\section*{Spin double groups and the equivalence of case (a) and case (b) labels}

\textbf{Problem.} A nonlinear molecule has total electron spin $S$. Find how its rotational functions and its space-fixed and molecule-fixed spin functions transform under the molecular symmetry group. Prove that the Hund's case (a) and case (b) bases of given total angular momentum $J$ contain the same single-valued species. Apply the result to a model of the radical CaOCH$_3$ in a $^2E$ state.

\subsection*{1. Premises and conventions}

\textbf{Coordinates.} The molecule has one nonlinear reference structure, with nuclei of mass $\mu_i$ at molecule-fixed positions $\mathbf a_i$. Measured from the nuclear centre of mass, the space-fixed positions of nuclei and electrons are
\begin{equation}\label{coord}
\mathbf X_i=Q(\mathbf a_i+\mathbf d_i),\qquad \mathbf x_l=Q\,\mathbf r_l .
\end{equation}
The proper rotation $Q$ carries the space-fixed axes $XYZ$ onto the molecule-fixed axes $xyz$. It is fixed by requiring small displacements $\mathbf d_i$ that obey the Eckart conditions $\sum_i\mu_i\mathbf d_i=0$ and $\sum_i\mu_i\,\mathbf a_i\times\mathbf d_i=0$.

\textbf{Group.} An operation $g$ is a permutation $P$ of identical nuclei, with inversion ($\epsilon=-1$, marked by a star) or without it ($\epsilon=1$). It acts on configurations and wavefunctions by
\begin{equation}\label{act}
(g\mathbf X)_i=\epsilon\,\mathbf X_{P^{-1}(i)},\qquad g\mathbf x_l=\epsilon\,\mathbf x_l,\qquad (g\psi)(\mathbf X,\mathbf x)=\psi(g^{-1}\mathbf X,g^{-1}\mathbf x).
\end{equation}
The molecular symmetry group $G$ consists of the operations for which an orthogonal matrix $O_g$ exists with $O_g\mathbf a_i=\mathbf a_{P(i)}$ and $\det O_g=\epsilon$.

\textbf{Spin.} The spin functions $|Sm_S\rangle$, quantised along $Z$, are invariant under $G$: a permutation of nuclei does not act on electron spin, and inversion leaves an axial vector unchanged. Nuclear spin is omitted.

\textbf{States.} Wavefunctions are single-valued sums of products of a vibronic function, a function of orientation and a spin function. The vibronic functions depend on $\mathbf d_i$ and $\mathbf r_l$ and span a representation $\Gamma_{ve}$ of $G$.

\textbf{Rotations.} Angular momenta are in units of $\hbar$, rotations are active, and Clebsch--Gordan coefficients have Condon--Shortley phases. With the Pauli matrices $\boldsymbol\tau$, the two SU(2) matrices $\pm\exp(-i\theta\,\mathbf n\cdot\boldsymbol\tau/2)$ cover the rotation by $\theta$ about $\mathbf n$. Let $U$ be a matrix covering $Q$, with $zyz$ Euler angles $\alpha,\beta,\gamma$. The unitary irreducible representations of SU(2) satisfy
\begin{equation}\label{wigner}
D^j_{mk}(U)=e^{-im\alpha}d^j_{mk}(\beta)e^{-ik\gamma},\qquad D^j(-U)=(-1)^{2j}D^j(U),
\end{equation}
and $d^j_{mk}(\pi)=(-1)^{j-k}\delta_{m,-k}$. Their characters are
\begin{equation}\label{char}
\chi_j(\theta)=\sum_{m=-j}^{j}e^{-im\theta}=\frac{\sin[(j+\frac12)\theta]}{\sin(\theta/2)} .
\end{equation}
These are real, so the complex conjugate $D^{j*}$ is equivalent to $D^j$.

\subsection*{2. Equivalent rotations}

Insert \eqref{coord} into \eqref{act} and use $\mathbf a_{P^{-1}(i)}=O_g^{-1}\mathbf a_i$:
\begin{equation}
(g\mathbf X)_i=QT_g^{-1}\left(\mathbf a_i+O_g\mathbf d_{P^{-1}(i)}\right),\qquad T_g=\epsilon\,O_g .
\end{equation}
Since $\det T_g=\epsilon^4=1$, the matrix $T_g$ is a proper rotation, called the equivalent rotation of $g$. The new displacements obey the Eckart conditions, because permuted nuclei have equal masses and $O_g\mathbf a\times O_g\mathbf d=\epsilon\,O_g(\mathbf a\times\mathbf d)$. The new orientation is therefore $QT_g^{-1}$, and the new electron coordinates are $T_gQ^{-1}\epsilon\,\mathbf x_l=O_g\mathbf r_l$. Thus the vibronic coordinates transform among themselves, independently of $Q$.

A nonlinear structure contains two independent vectors $\mathbf a_i$, whose images, together with the determinant, fix $O_g$. Hence $O_{gh}=O_gO_h$ and $T_{gh}=T_gT_h$. By \eqref{act}, a function of orientation transforms as
\begin{equation}\label{right}
(gf)(Q)=f(QT_g).
\end{equation}

\subsection*{3. The spin double group}

For half-integer $j$, the matrix $D^j(U)$ changes sign with $U$ and is not a function of $Q$. To extend \eqref{right} to such functions, one of the two matrices $\pm u$ covering $T_g$ must be specified. Define the double group $\tilde G$ as the set of all pairs $(g,u)$ with $u$ covering $T_g$, multiplied component by component. A pair acts on vibronic functions as $g$ does, and on functions of $U$ by
\begin{equation}\label{lift}
f(U)\longrightarrow f(Uu).
\end{equation}
The group $\tilde G$ has twice the order of $G$. It contains the element $R$, with $g$ the identity and $u=-1$, which is the rotation by $2\pi$.

The element $R$ commutes with all others and its square is the identity. By Schur's lemma it is represented by $+1$ or $-1$ in each irreducible representation. In the first case $(g,u)$ and $(g,-u)$ have the same matrix, and the species is a single-valued one, that is, a species of $G$. In the second case the species is called double-valued.

\textbf{Rotational functions.} The functions
\begin{equation}
\phi^j_{mk}(U)=\sqrt{2j+1}\,D^j_{mk}(U)^*
\end{equation}
are orthonormal for the invariant measure of total weight one on SU(2). A rotation $v$ in space replaces $U$ by $v^{-1}U$ in the argument and transforms the index $m$ by $D^j(v)$. So $j$ is the angular momentum and $m$ its projection on $Z$, while $k$ is the eigenvalue of $-i\,\partial/\partial\gamma$, the projection on $z$. The product rule $D^j(Uu)=D^j(U)D^j(u)$ gives
\begin{equation}\label{rot}
\phi^j_{mk}(Uu)=\sum_{k'}\phi^j_{mk'}(U)\,D^j_{k'k}(u)^* .
\end{equation}
The double group therefore leaves $j$ and $m$ unchanged and transforms the index $k$ by $D^{j*}$.

\textbf{Molecule-fixed spin functions.} Rotating $|S\sigma\rangle$ with the molecule produces the function with spin projection $\sigma$ on $z$:
\begin{equation}\label{spin}
|S\sigma;U\rangle=\sum_{m_S}|Sm_S\rangle\,D^S_{m_S\sigma}(U).
\end{equation}
The kets $|Sm_S\rangle$ are invariant, but the coefficients depend on $U$. Applying \eqref{lift} to them gives
\begin{equation}\label{spintr}
|S\sigma;Uu\rangle=\sum_{\sigma'}|S\sigma';U\rangle\,D^S_{\sigma'\sigma}(u).
\end{equation}
The molecule-fixed spin functions thus transform as $D^S$ on the equivalent rotations. By \eqref{wigner}, $R$ multiplies them by $(-1)^{2S}$. Their species are single-valued for integer $S$ and double-valued for half-integer $S$.

\subsection*{4. Species of the two bases}

\textbf{Case (b).} Let $\mathbf N=\mathbf J-\mathbf S$ be the angular momentum apart from spin. Its quantum number $N$ is an integer, because the function multiplying $|Sm_S\rangle$ must be single-valued in $Q$. Coupling to the space-fixed spin gives
\begin{equation}\label{caseb}
|Nk\rangle_b=\sum_{m,m_S}\langle Nm,Sm_S|JM\rangle\,\phi^N_{mk}(U)\,|Sm_S\rangle ,
\end{equation}
where the fixed labels $S$, $J$ and $M$ are suppressed on the left. The sum runs over indices that $G$ leaves unchanged, and its coefficients do not depend on $k$. By \eqref{rot}, the $2N+1$ functions of given $N$ transform as $D^{N*}$, whichever $J$ they are coupled to. The triangle rule allows $N=|J-S|,\dots,J+S$, so that, with the vibronic factor included,
\begin{equation}\label{gb}
\Gamma_b=\Gamma_{ve}\otimes\bigoplus_{N=|J-S|}^{J+S}D^{N*}.
\end{equation}

\textbf{Case (a).} Here the rotational function carries $J$, with projection $p$ on $z$, and the spin is molecule-fixed:
\begin{equation}
|p\sigma\rangle_a=\phi^J_{Mp}(U)\,|S\sigma;U\rangle .
\end{equation}
These $(2J+1)(2S+1)$ functions are orthonormal. Their dependence on $\gamma$ is $e^{i(p-\sigma)\gamma}$, so $N_z=-i\,\partial/\partial\gamma$ has the eigenvalue $k=p-\sigma$. Equations \eqref{rot} and \eqref{spintr} give
\begin{equation}\label{ga}
\Gamma_a=\Gamma_{ve}\otimes D^{J*}\otimes D^S .
\end{equation}
The element $R$ multiplies each product by $(-1)^{2J+2S}$. This equals $+1$, because $J+S$ is an integer. For half-integer $S$ the rotational and spin factors are both double-valued, and their product is single-valued.

\subsection*{5. Proof of equivalence}

\textbf{By characters.} From \eqref{char},
\begin{equation}
2\sin^2(\theta/2)\,\chi_N(\theta)=\cos N\theta-\cos(N+1)\theta .
\end{equation}
The sum over $N$ telescopes:
\begin{equation}
\begin{split}
2\sin^2(\theta/2)\sum_{N=|J-S|}^{J+S}\chi_N(\theta)&=\cos(J-S)\theta-\cos(J+S+1)\theta\\
&=2\sin[(J+\tfrac12)\theta]\,\sin[(S+\tfrac12)\theta].
\end{split}
\end{equation}
Dividing by $2\sin^2(\theta/2)$, and using continuity at its zeros, gives $\sum_N\chi_N=\chi_J\chi_S$. Representations of a finite group with equal characters are equivalent. Hence
\begin{equation}\label{result}
\boxed{\;\Gamma_a\cong\Gamma_{ve}\otimes D^J\otimes D^S\cong\Gamma_{ve}\otimes\bigoplus_{N=|J-S|}^{J+S}D^N\cong\Gamma_b\;}
\end{equation}
for every $J$ and $M$, under the premises of Part 1.

\textbf{By an explicit change of basis.} Unitarity inverts \eqref{spin} to $|Sm_S\rangle=\sum_\sigma|S\sigma;U\rangle D^S_{m_S\sigma}(U)^*$. Insert this into \eqref{caseb} and use the complex conjugate of the Clebsch--Gordan reduction
\begin{equation}
\sum_{m,m_S}\langle Nm,Sm_S|JM\rangle\,D^N_{mk}D^S_{m_S\sigma}=\langle Nk,S\sigma|Jp\rangle\,D^J_{Mp},\qquad p=k+\sigma .
\end{equation}
Restoring the normalisation factors of $\phi^N$ and $\phi^J$ yields
\begin{equation}\label{trans}
|Nk\rangle_b=\sum_{p,\sigma}|p\sigma\rangle_a\,C_{p\sigma,Nk},\qquad C_{p\sigma,Nk}=\sqrt{\frac{2N+1}{2J+1}}\,\langle Nk,S\sigma|Jp\rangle .
\end{equation}
The interchange symmetry of the coefficients turns this into
\begin{equation}
C_{p\sigma,Nk}=(-1)^{S+\sigma}\langle S\,{-\sigma},Jp|Nk\rangle .
\end{equation}
So $C$ is the orthogonal matrix that couples $S$ and $J$ to $N$, with the signs of some rows reversed. It is therefore orthogonal, and the two bases span the same space.

The entries of $C$ do not depend on $U$. Replacing $U$ by $Uu$ on both sides of \eqref{trans} and comparing coefficients gives
\begin{equation}
\left[D^J(u)^*\otimes D^S(u)\right]C=C\,\bigoplus_N D^N(u)^* .
\end{equation}
Thus $C$ carries each symmetry-adapted combination in one basis into a combination of the same species in the other.

\textbf{Consequence for levels.} By character orthogonality, a species $\Gamma$ of $G$ occurs
\begin{equation}\label{mult}
n_\Gamma=\frac1{|G|}\sum_{g\in G}\chi_\Gamma(g)^*\,\chi_{ve}(g)\,\chi_J(\theta_g)\,\chi_S(\theta_g)
\end{equation}
times, where $\theta_g$ is the angle of either matrix covering $T_g$. The choice is immaterial, since adding $2\pi$ to $\theta_g$ multiplies the product by $(-1)^{2J+2S}=1$. A Hamiltonian on this space that commutes with $G$ commutes with the projector onto each species. Its eigenfunctions can therefore be arranged in irreducible sets, of which $n_\Gamma$ belong to $\Gamma$, whatever the strength of the spin coupling.

\subsection*{6. The double group of a CaOCH$_3$ model}

Assume $S=\frac12$ and a reference structure with Ca, O and C on the $z$ axis and three equivalent protons 1, 2, 3 at azimuths $0$, $2\pi/3$, $4\pi/3$. Then $G=C_{3v}(\mathrm M)$, generated by $(123)$ and $(23)^*$. For $(123)$, with $P(1)=2$, the equivalent rotation is by $2\pi/3$ about $z$. For $(23)^*$ the matrix $O_g$ is the reflection in the $xz$ plane, so $T_g=-O_g$ is the rotation by $\pi$ about $y$. Choose the covering matrices
\begin{equation}
c=e^{-i\pi\tau_z/3},\qquad w=-i\tau_y,\qquad c^3=w^2=R,\qquad wcw^{-1}=c^{-1}.
\end{equation}
The square of $(23)^*$ is the identity, whereas $(\pm w)^2=R$. No choice of signs therefore makes the spin matrices a representation of $G$ itself.

The relations give twelve elements in six classes: $\{1\}$, $\{R\}$, $\{c,c^5\}$, $\{c^2,c^4\}$, $\{w,wc^2,wc^4\}$ and $\{wc,wc^3,wc^5\}$. In a one-dimensional representation they require $c=\pm1$ and $w^2=c^3$, which has four solutions. Two further representations are
\begin{equation}
c\mapsto\begin{pmatrix}e^{-i\nu\pi/3}&0\\0&e^{i\nu\pi/3}\end{pmatrix},\qquad w\mapsto\begin{pmatrix}0&(-1)^\nu\\1&0\end{pmatrix},
\end{equation}
with $\nu=1$ for $E_{1/2}$ and $\nu=2$ for $E$. Taking traces gives six orthonormal characters, which complete the table:
\begin{equation}
\begin{array}{c|rrrrrr}
&1&R&2c&2Rc&3w&3Rw\\ \hline
A_1&1&1&1&1&1&1\\
A_2&1&1&1&1&-1&-1\\
E&2&2&-1&-1&0&0\\
E_{1/2}&2&-2&1&-1&0&0\\
\rho_+&1&-1&-1&1&i&-i\\
\rho_-&1&-1&-1&1&-i&i
\end{array}
\end{equation}
Write $E_{3/2}=\rho_+\oplus\rho_-$. For $j=0,\frac12,1,\frac32,2$, equation \eqref{char} gives the characters $1,1,0,-1,-1$ at $c$ and $1,0,-1,0,1$ at $w$. Reduction yields
\begin{equation}
\begin{gathered}
D^0=A_1,\qquad D^1=A_2\oplus E,\qquad D^2=A_1\oplus2E,\\
D^{1/2}=E_{1/2},\qquad D^{3/2}=E_{1/2}\oplus E_{3/2}.
\end{gathered}
\end{equation}
Multiplying characters gives
\begin{equation}\label{prod}
E_{1/2}\otimes E_{1/2}=A_1\oplus A_2\oplus E,\qquad E_{3/2}\otimes E_{1/2}=2E .
\end{equation}
For $\Gamma_{ve}=A_1$ and $J=\frac12$, case (a) thus gives $A_1\oplus A_2\oplus E$, which is $D^0\oplus D^1$. For $J=\frac32$ it gives $A_1\oplus A_2\oplus3E$, which is $D^1\oplus D^2$. Both agree with \eqref{result}.

\subsection*{7. Levels of a $^2E$ state}

Take $\Gamma_{ve}=E$, with components $\Lambda=\pm1$ defined by $c|\Lambda\rangle=e^{-2\pi i\Lambda/3}|\Lambda\rangle$ and $w|\Lambda\rangle=|{-\Lambda}\rangle$. By \eqref{rot} and \eqref{spintr}, $c$ multiplies a product function of either basis by $e^{2\pi i(k-\Lambda)/3}$, and
\begin{equation}\label{flip}
\begin{aligned}
w|\Lambda;p,\sigma\rangle_a&=(-1)^{J-p+S-\sigma}|{-\Lambda};-p,-\sigma\rangle_a,\\
w|\Lambda;N,k\rangle_b&=(-1)^{N-k}|{-\Lambda};N,-k\rangle_b .
\end{aligned}
\end{equation}
A function of definite $\Lambda$ and $k$ and its image under $w$ therefore span $A_1\oplus A_2$ if $k-\Lambda$ is a multiple of 3, and $E$ otherwise.

Assume the model Hamiltonian, in wavenumber units,
\begin{equation}
H=B(\mathbf N^2-N_z^2)+A(N_z-\zeta\Lambda)^2+\xi\Lambda S_z ,
\end{equation}
with positive rotational constants $A$ and $B$, a Coriolis constant $\zeta$ and a spin--orbit constant $\xi\ge0$. It conserves $\Lambda$ and $k$, so it commutes with $c$. It also commutes with $w$, which preserves $N$ and reverses $\Lambda$, $k$ and $\sigma$ together. The rotational terms are diagonal in case (b), and the spin--orbit term is diagonal in case (a).

Put $\eta=J+\frac12$. For $|k|<\eta$, the block of \eqref{trans} with rows $\sigma=\frac12,-\frac12$ and columns $N=\eta-1,\eta$ is
\begin{equation}\label{block}
C=\frac1{\sqrt{2\eta}}\begin{pmatrix}\sqrt{\eta+k}&-\sqrt{\eta-k}\\ \sqrt{\eta-k}&\sqrt{\eta+k}\end{pmatrix}.
\end{equation}
In the case (a) basis the operator $\mathbf N^2$ is then
\begin{equation}
C\begin{pmatrix}\eta(\eta-1)&0\\0&\eta(\eta+1)\end{pmatrix}C^{\mathsf T}=\begin{pmatrix}\eta^2-k&-\sqrt{\eta^2-k^2}\\-\sqrt{\eta^2-k^2}&\eta^2+k\end{pmatrix}.
\end{equation}
The traceless part of the block of $H$ is $(\xi\Lambda/2-Bk)\tau_z-B\sqrt{\eta^2-k^2}\,\tau_x$, so the term values are
\begin{equation}\label{pair}
W_\pm=B(\eta^2-k^2)+A(k-\zeta\Lambda)^2\pm\sqrt{(\xi\Lambda/2-Bk)^2+B^2(\eta^2-k^2)} .
\end{equation}
For $k=\pm\eta$ there is a single function for each $\Lambda$, with $N=\eta$ and $\sigma=\mp\frac12$, and
\begin{equation}\label{single}
W=B\eta+A(k-\zeta\Lambda)^2\mp\xi\Lambda/2 .
\end{equation}

\subsection*{8. Numerical illustration for $J=\frac12$}

The product $\chi_{ve}\chi_J\chi_S$ equals $8$, $-1$ and $0$ on the classes of the identity, $(123)$ and $(23)^*$. Equation \eqref{mult} gives $n_{A_1}=n_{A_2}=(8-2)/6=1$ and $n_E=(16+2)/6=3$.

In case (b), $N=0$ supplies $E$, and $N=1$ supplies $E\otimes(A_2\oplus E)=A_1\oplus A_2\oplus2E$. In case (a), $c$ multiplies the product of vibronic and spin functions by $e^{-2\pi i(\Lambda+\sigma)/3}$. The pair with $\Lambda+\sigma=\pm\frac12$ thus has species $E_{1/2}$, and the pair with $\Lambda+\sigma=\pm\frac32$ has species $E_{3/2}$. Multiplied by the rotational species $E_{1/2}$, these give $A_1\oplus A_2\oplus E$ and $2E$, by \eqref{prod}.

Equation \eqref{flip} gives the $A_1$ function in each basis:
\begin{equation}
\frac{|1;1,1\rangle_b+|{-1};1,-1\rangle_b}{\sqrt2}=\frac{|1;\frac12,-\frac12\rangle_a-|{-1};-\frac12,\frac12\rangle_a}{\sqrt2}.
\end{equation}
The two sides are equal because the coefficient in \eqref{trans} is $+1$ for $k=1$ and $-1$ for $k=-1$. Reversing the relative sign on both sides gives the $A_2$ function.

Assume the model parameters $A=5\ \mathrm{cm^{-1}}$, $B=0.1\ \mathrm{cm^{-1}}$ and $\zeta=0.9$. Besides $\xi=0$, take the assumed values $\xi_1=0.2\ \mathrm{cm^{-1}}$ and $\xi_2=60\ \mathrm{cm^{-1}}$. Equations \eqref{pair} and \eqref{single} give the following term values of the model in $\mathrm{cm^{-1}}$. Each row stands for two states, and $k$ and $\sigma$ refer to the one with $\Lambda=1$.

\begin{center}
\begin{tabular}{ccccrrr}
$k$ & Species & $N$ at $\xi=0$ & $\sigma$ as $\xi\to\infty$ & $W(0)$ & $W(\xi_1)$ & $W(\xi_2)$\\ \hline
$1$ & $A_1\oplus A_2$ & 1 & $-1/2$ & $0.150$ & $0.050$ & $-29.850$\\
$0$ & $E$ & 0 & $-1/2$ & $4.050$ & $4.009$ & $-25.850$\\
$0$ & $E$ & 1 & $1/2$ & $4.250$ & $4.291$ & $34.150$\\
$-1$ & $E$ & 1 & $1/2$ & $18.150$ & $18.250$ & $48.150$
\end{tabular}
\end{center}

For $k=0$ and $\Lambda=1$, the lower eigenvector of $(\xi/2)\tau_z-B\tau_x$ has $\langle\tau_z\rangle=-\xi/(2\Delta)$ and $\langle\tau_x\rangle=B/\Delta$, where $\Delta=\sqrt{B^2+\xi^2/4}$. By \eqref{block}, the $N=0$ function is the eigenvector of $\tau_x$ with eigenvalue $+1$. The weights of the case (b) function $N=0$ and of the case (a) function $\sigma=-\frac12$ in this level are therefore
\begin{equation}
f_b=\frac12\left(1+\frac B\Delta\right),\qquad f_a=\frac12\left(1+\frac{\xi}{2\Delta}\right).
\end{equation}
At $\xi=0$ they are $f_b=1$ and $f_a=\frac12$. At $\xi_1$ they are $f_b=0.8536$ and $f_a=0.8536$, and at $\xi_2$ they are $f_b=0.5017$ and $f_a=0.999997$. The level passes from case (b) towards case (a) while keeping the species $E$, and the eight states with $J=\frac12$ and given $M$ span $A_1\oplus A_2\oplus3E$ at every value of $\xi$.

The plot below shows the weights $f_b$ and $f_a$ in the lower $k=0$ level against $\xi$, on a logarithmic axis, for $J=\frac12$ and $B=0.1\ \mathrm{cm^{-1}}$. As $\xi$ grows, $f_b$ falls from $1$ towards $\frac12$ and $f_a$ rises from $\frac12$ towards $1$. The curves cross at $\xi=2B$, where both weights equal $0.8536$, so the case (b) label describes the level better below this value and the case (a) label above it.

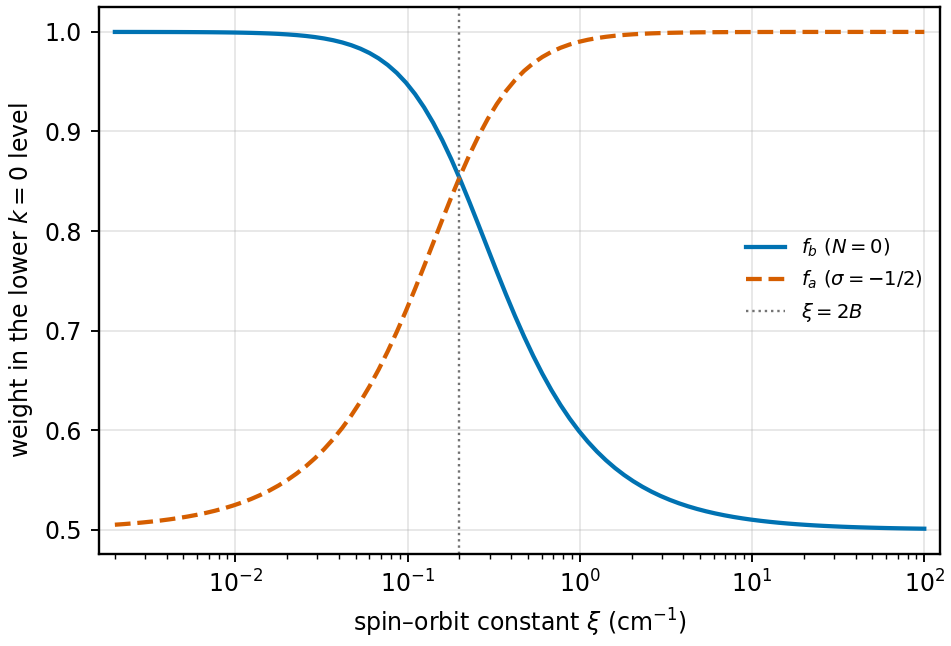

